Dear Clara,

An electron that tunnels through the oxide of your Al/Al$_2$O$_3$/Al junction changes its effective mass twice, and the mass ratio enters the factor in front of the tunnelling exponential. The seven problems below derive the transmission probability $T$ and then evaluate it for an oxide of 1 nm.

The premises are these. Two identical electrodes with effective mass $m$ enclose a barrier with mass $m_b$ at $0<x<d$. The potential is zero in the electrodes and $U$ in the barrier, with sharp interfaces and no bias. The electron arrives from the left at normal incidence with energy $0<E<U$, measured from the band bottom of the electrode. The time factor is $e^{-iEt/\hbar}$, so $e^{ikx}$ with $k>0$ travels to the right. I use
\begin{equation}
k=\frac{\sqrt{2mE}}{\hbar},\quad \kappa=\frac{\sqrt{2m_b(U-E)}}{\hbar},\quad u=\frac{k}{m},\quad w=\frac{\kappa}{m_b}.
\label{eq:defs}
\end{equation}
The product $\hbar u$ is the electron velocity in the electrode, and $\hbar w$ is its counterpart in the barrier.

\section*{Problem 1: What is continuous at an interface?}

The wave function obeys the effective-mass equation
\begin{equation}
-\frac{\hbar^2}{2}\frac{d}{dx}\left(\frac{1}{m(x)}\frac{d\psi}{dx}\right)+V(x)\psi=E\psi ,
\label{eq:bdd}
\end{equation}
where $m(x)$ and $V(x)$ jump at the interfaces but stay finite. Find the matching conditions and the conserved current.

\textbf{Solution.} Define $f=(1/m)\,d\psi/dx$. Equation (\ref{eq:bdd}) becomes a pair of first-order equations,
\begin{equation}
\frac{d\psi}{dx}=m(x)\,f,\qquad \frac{df}{dx}=\frac{2}{\hbar^2}\,[V(x)-E]\,\psi .
\label{eq:pair}
\end{equation}
Integrate both over a short interval around an interface. The right-hand sides are bounded, so both integrals vanish as the interval shrinks. Hence $\psi$ and $f$ are continuous, and the slope $d\psi/dx=mf$ jumps in proportion to the mass wherever $f\neq0$.

The current is $J=\hbar\,\mathrm{Im}(\psi^*f)$. With Eq.~(\ref{eq:pair}),
\begin{equation}
\frac{dJ}{dx}=\hbar\,\mathrm{Im}\left(m|f|^2+\frac{2}{\hbar^2}(V-E)|\psi|^2\right)=0 ,
\end{equation}
because the bracket is real. Since $\psi$ and $f$ are continuous, $J$ has the same value in all three regions.

\section*{Problem 2: How does the barrier carry the wave across?}

Express $\psi$ and $f$ at $x=d$ by their values at $x=0$, and find the current carried by $\psi=a\,e^{\kappa x}+b\,e^{-\kappa x}$.

\textbf{Solution.} In the barrier, $d^2\psi/dx^2=\kappa^2\psi$. The solution with the given values at $x=0$ is
\begin{equation}
\psi(x)=\psi(0)\cosh\kappa x+\frac{f(0)}{w}\sinh\kappa x ,
\end{equation}
since its slope divided by $m_b$ equals $f(0)$ at $x=0$. Differentiating, dividing by $m_b$ and setting $x=d$ gives
\begin{equation}
\begin{pmatrix}\psi(d)\\ f(d)\end{pmatrix}=
\begin{pmatrix}\cosh\kappa d & w^{-1}\sinh\kappa d\\ w\sinh\kappa d & \cosh\kappa d\end{pmatrix}
\begin{pmatrix}\psi(0)\\ f(0)\end{pmatrix}.
\label{eq:M}
\end{equation}
The determinant is $\cosh^2\kappa d-\sinh^2\kappa d=1$, so the inverse matrix follows by reversing the signs of the two off-diagonal elements.

For the current, insert $f=w(a\,e^{\kappa x}-b\,e^{-\kappa x})$ into $J=\hbar\,\mathrm{Im}(\psi^*f)$. The terms in $|a|^2$ and $|b|^2$ are real and drop out, which leaves
\begin{equation}
J=2\hbar w\,\mathrm{Im}(ab^*).
\label{eq:Jbar}
\end{equation}
A decaying exponential by itself carries no current. Transmission requires the growing exponential as well, with a phase different from that of the decaying one.

\section*{Problem 3: What are the reflected and transmitted amplitudes?}

Let $\psi=e^{ikx}+r\,e^{-ikx}$ on the left and $\psi=t\,e^{ik(x-d)}$ on the right. Find $r$ and $t$.

\textbf{Solution.} At the left interface $\psi(0)=1+r$ and $f(0)=iu(1-r)$. At the right interface $\psi(d)=t$ and $f(d)=iut$. Applying the inverse of the matrix in Eq.~(\ref{eq:M}) to the right-hand values gives
\begin{equation}
1+r=t\left(\cosh\kappa d-\frac{iu}{w}\sinh\kappa d\right),
\end{equation}
\begin{equation}
1-r=t\left(\cosh\kappa d+\frac{iw}{u}\sinh\kappa d\right),
\end{equation}
where the second line has been divided by $iu$. The sum of the two lines contains no $r$ and yields
\begin{equation}
t=\frac{1}{\cosh\kappa d+\frac{i}{2}\left(\frac{w}{u}-\frac{u}{w}\right)\sinh\kappa d}.
\label{eq:t}
\end{equation}
Their difference yields
\begin{equation}
r=-\frac{i}{2}\left(\frac{w}{u}+\frac{u}{w}\right)t\,\sinh\kappa d .
\label{eq:r}
\end{equation}

\section*{Problem 4: What is the transmission probability?}

Find the ratio $T$ of transmitted to incident current, and check the current balance.

\textbf{Solution.} The incident current is $\hbar u$ and the transmitted current is $\hbar u|t|^2$, so $T=|t|^2$. From Eq.~(\ref{eq:t}),
\begin{equation}
\frac1T=\cosh^2\kappa d+\frac14\left(\frac wu-\frac uw\right)^2\sinh^2\kappa d .
\end{equation}
Replace $\cosh^2\kappa d$ by $1+\sinh^2\kappa d$ and use
\begin{equation}
1+\frac14\left(\frac wu-\frac uw\right)^2=\frac14\left(\frac wu+\frac uw\right)^2=\frac{(u^2+w^2)^2}{4u^2w^2}.
\end{equation}
The result is
\begin{equation}
T=\left[1+\frac{(u^2+w^2)^2}{4u^2w^2}\sinh^2\kappa d\right]^{-1}.
\label{eq:T}
\end{equation}
Equation (\ref{eq:r}) gives the reflection probability
\begin{equation}
|r|^2=\frac{(u^2+w^2)^2}{4u^2w^2}\,T\sinh^2\kappa d=1-T ,
\end{equation}
so the currents balance.

This balance holds for any positive $u$ and $w$, and therefore it cannot reveal an error that merely replaces them by other positive values. Suppose $d\psi/dx$ were taken as continuous in place of $f$ at both interfaces. The same algebra would follow with $k$ for $u$ and $\kappa$ for $w$, and reflection and transmission would still add up to one. The error would show inside the barrier: there the current would be $m/m_b$ times the current outside.

\section*{Problem 5: What remains for a thick barrier?}

Find the form of $T$ for $\kappa d\gg1$, and the range of its prefactor.

\textbf{Solution.} Define
\begin{equation}
P=\frac{16u^2w^2}{(u^2+w^2)^2}.
\label{eq:P}
\end{equation}
The factor before $\sinh^2\kappa d$ in Eq.~(\ref{eq:T}) is then $4/P$. With $4\sinh^2\kappa d=e^{2\kappa d}-2+e^{-2\kappa d}$,
\begin{equation}
T=\frac{P\,e^{-2\kappa d}}{1+(P-2)\,e^{-2\kappa d}+e^{-4\kappa d}} .
\label{eq:Tre}
\end{equation}
This still holds for every thickness. For $\kappa d\gg1$ the denominator tends to one, and
\begin{equation}
T\simeq\frac{16u^2w^2}{(u^2+w^2)^2}\,e^{-2\kappa d}.
\label{eq:thick}
\end{equation}
The leading WKB exponential is $e^{-2\kappa d}$, so $P$ is the factor that it misses.

Because $(u^2+w^2)^2-4u^2w^2=(u^2-w^2)^2\ge0$, the prefactor obeys $0<P\le4$, and it reaches 4 at $u=w$. The denominator in Eq.~(\ref{eq:Tre}) thus differs from one by at most $2e^{-2\kappa d}+e^{-4\kappa d}$.

The prefactor equals one when $u^2+w^2=4uw$, that is, at $w/u=2\pm\sqrt3$. Between $w/u=0.268$ and $w/u=3.73$ the bare exponential underestimates the thick-barrier transmission, and outside this range it overestimates it. The definitions in Eq.~(\ref{eq:defs}) give
\begin{equation}
\frac wu=\sqrt{\frac{m}{m_b}\,\frac{U-E}{E}} ,
\label{eq:ratio}
\end{equation}
so a lighter barrier mass raises $w/u$, although it lowers $\kappa$.

\section*{Problem 6: Where does the prefactor arise?}

Treat the two interfaces one at a time, and recover $P$ and the denominator of Eq.~(\ref{eq:Tre}).

\textbf{Solution.} First let the barrier extend to infinity on the right, with $\psi=a_1e^{-\kappa x}$ inside. Matching gives $1+r_1=a_1$ and $iu(1-r_1)=-wa_1$, hence
\begin{equation}
a_1=\frac{2u}{u+iw},\qquad |a_1|^2=\frac{4u^2}{u^2+w^2}.
\end{equation}
Next let a decaying exponential of unit amplitude reach the exit interface. It produces a growing exponential of amplitude $\rho$ in the barrier and a transmitted wave of amplitude $\tau$. Matching gives $1+\rho=\tau$ and $w(\rho-1)=iu\tau$, hence
\begin{equation}
\tau=\frac{2w}{w-iu},\qquad |\tau|^2=\frac{4w^2}{u^2+w^2},\qquad \rho=\frac{w+iu}{w-iu}.
\end{equation}
The product $|a_1|^2|\tau|^2$ is $P$. The prefactor therefore consists of one factor for each interface, and the exponential belongs to a single passage between them.

The exponential sent back at the exit shrinks by $e^{-\kappa d}$ on its way to the entrance. There it is returned with the same $\rho$, because the electrodes are identical. Each round trip multiplies the amplitude by $\rho^2e^{-2\kappa d}$. Since $|\rho|=1$, the geometric series converges to
\begin{equation}
t=\frac{a_1\tau\,e^{-\kappa d}}{1-\rho^2e^{-2\kappa d}} .
\end{equation}
This equals Eq.~(\ref{eq:t}), and $|1-\rho^2e^{-2\kappa d}|^2$ is the denominator of Eq.~(\ref{eq:Tre}). The thick-barrier formula keeps the direct passage and drops the round trips.

\section*{Problem 7: What does this give for your junction?}

Evaluate $T$ at the Fermi energy for Al/Al$_2$O$_3$/Al with $d=1$ nm. Compare it with the bare exponential and with the result of a continuous slope.

\textbf{Solution.} The work function of Al(100) is 4.31 eV (compiled value, Tran 2019). I take this face at both interfaces. For the oxide I assume an electron affinity of 1.3 eV and a mass $m_b=0.4\,m_0$, where $m_0$ is the free-electron mass. For the electrodes I assume a parabolic band with $m=1\,m_0$ and a Fermi energy of 12 eV above its bottom. The vacuum levels of metal and oxide are aligned, without interface dipoles or oxide charge. The numbers below are those of this model.

The barrier above the Fermi level is the difference between work function and affinity, $U-E=3.01$ eV. With $E$ equal to the Fermi energy, Eq.~(\ref{eq:defs}) gives
\begin{equation}
k=17.7\ \mathrm{nm}^{-1},\qquad \kappa=5.62\ \mathrm{nm}^{-1},\qquad \kappa d=5.62.
\end{equation}
Dividing by the masses,
\begin{equation}
u=17.7\ \mathrm{nm}^{-1}/m_0,\qquad w=14.1\ \mathrm{nm}^{-1}/m_0,\qquad \frac wu=0.792.
\end{equation}
This ratio lies in the range where $P>1$, and Eq.~(\ref{eq:P}) gives $P=3.79$. The transmission probabilities, in parts per million, are:

\begin{center}
\begin{tabular}{lr}
Expression & $T$ (ppm)\\ \hline
Eq.~(\ref{eq:T}), $f$ continuous & 49.6\\
Bare exponential $e^{-2\kappa d}$ & 13.1\\
Eq.~(\ref{eq:T}) with $u\to k$, $w\to\kappa$ & 17.4
\end{tabular}
\end{center}

The bare exponential is too small by a factor of 3.79. A continuous slope gives a value too small by a factor of 2.86, and its current inside the oxide would be 2.5 times the current outside. The thick-barrier form, Eq.~(\ref{eq:thick}), exceeds Eq.~(\ref{eq:T}) by 23.4 parts per million of its value, so at this thickness you can use it in place of the full expression.

Equation (\ref{eq:T}) is compared here with its thick-barrier form and with the result of a continuous slope, each divided by the bare exponential $e^{-2\kappa d}$, as the oxide thickness varies at fixed $E=12$ eV, $U-E=3.01$ eV, $m=1\,m_0$ and $m_b=0.4\,m_0$. The full expression starts at one for zero thickness and rises to the thick-barrier value $P=3.79$, whereas the continuous slope settles at only 1.33.

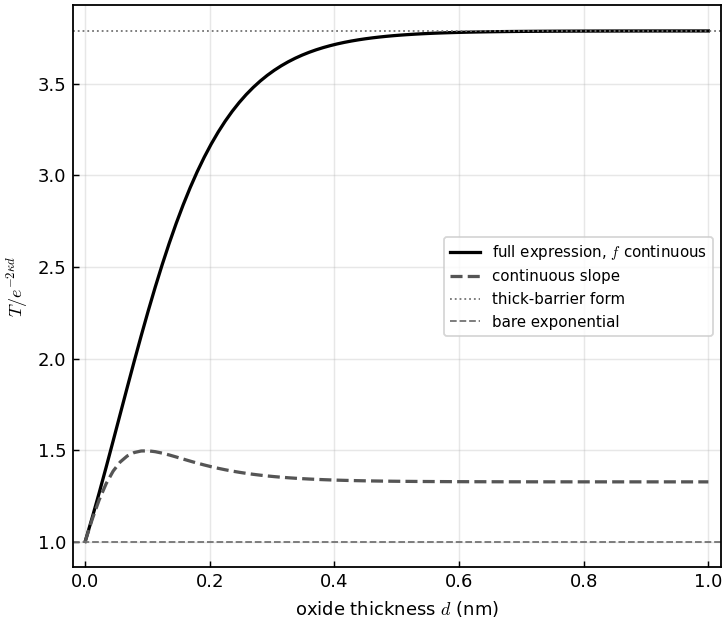

The prefactor can also be read as a length. Setting $P\,e^{-2\kappa d}=e^{-2\kappa d'}$ gives
\begin{equation}
d-d'=\frac{\ln P}{2\kappa}=0.119\ \mathrm{nm}.
\end{equation}
If you inferred the thickness from this $T$ with the bare exponential and the same $\kappa$, you would obtain 0.881 nm instead of 1 nm. For comparison, an oxide thinner by 0.1 nm raises $T$ by a factor of 3.08. In this model, omitting the prefactor thus changes $T$ by more than a thickness change of 0.1 nm does.

Yours,

Tomas